# Point-charge correction on or off for a spread-out defect charge?

> **Question:** My +2 defect charge is roughly Gaussian, with σ about 0.3 nm. The code lets me switch the point-charge image correction on or off, nothing in between. How do I choose from a plot like this, and what error am I left with?

Take your σ to panel (b) and pick the lower curve. Make sure that it is a standard deviation: a full width at half maximum must first be divided by 2.355. The plot is an electrostatic model of a Gaussian charge in a uniform medium, repeated in a cubic cell with a neutralizing background. The target is the energy of the same Gaussian on its own.

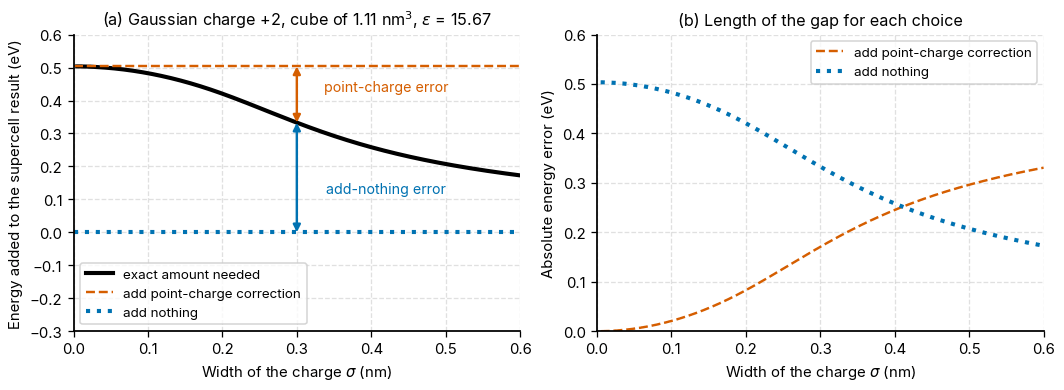

**Your case.** The arrows in panel (a) stand at your width. The orange one is shorter, so switch the correction on. The black curve lies below the orange line, so your corrected energy will be too high by the length of that arrow. With the correction off, it would be too low by the length of the blue one.

**Where the choice flips.** Find the crossing in panel (b). To its left, "on" wins; to its right, "off" wins. The two errors have opposite signs and their sizes always add up to the full point-charge correction, 0.504 eV. At the crossing each is therefore half of that, and neither setting is good.

To carry the crossing over to another cube, divide its σ by the edge used here, $L=1.036$ nm. That ratio is all you need: charge and permittivity stretch the energy axis for both curves alike, so they change the size of the errors but not the winner.

**What "off" means when it wins.** An isolated Gaussian of charge $qe$ in a medium of relative permittivity $\varepsilon$ has the electrostatic energy

$$E_{\rm iso}=\frac{q^2K}{2\sqrt{\pi}\,\varepsilon\sigma},\qquad K=1.44\ \text{V nm}.$$

With $q=2$, $\varepsilon=15.67$ and $\sigma=0.6$ nm, this gives 0.17 eV. Compare that with the right-hand end of the black curve. The energy you would have to add is the *entire* energy of the isolated charge, so the supercell itself contributes almost nothing. The repeated Gaussians overlap into a nearly uniform density, which the background cancels. "Off" wins there because the point-charge correction overshoots by even more, not because the supercell energy has converged.

**Should you buy a bigger cell?** You can get that from the same plot. If every length doubles, the electrostatic energies halve. So for your 0.3 nm charge in a cube with twice the edge, read panel (b) at 0.15 nm and halve the heights:

- **Correction on:** a little under 0.05 eV on the plot, so just over 0.02 eV in the larger cube.
- **Correction off:** about 0.46 eV on the plot, so about 0.23 eV in the larger cube.

Set these against the two arrows at 0.3 nm. The larger cube cuts the "on" error by a factor of about seven, but leaves more than two thirds of the "off" error. For a compact charge, the corrected error falls roughly as $1/L^3$, which is what makes the larger cell worth its cost.

So I'd use:

- **On** for a charge narrow compared with the cell, especially if you can afford a second, larger cell.
- **Off** only beyond the crossing, as the smaller of two large errors.
- **The black curve itself** if you really trust the Gaussian and its σ. Add the value it gives at your width, and you don't have to choose between the two settings.

Two checks before you use any of these numbers. If your workflow also aligns the supercell potential to a point-charge model, it already removes the leading finite-width error for a compact charge, so don't subtract that again. And this Gaussian is screened by the full static permittivity right into its core. A real defect isn't, and its remaining error can differ in size and even in sign. Use the plot to choose a starting setting, then test it with corrected energies from at least three cells of the same shape.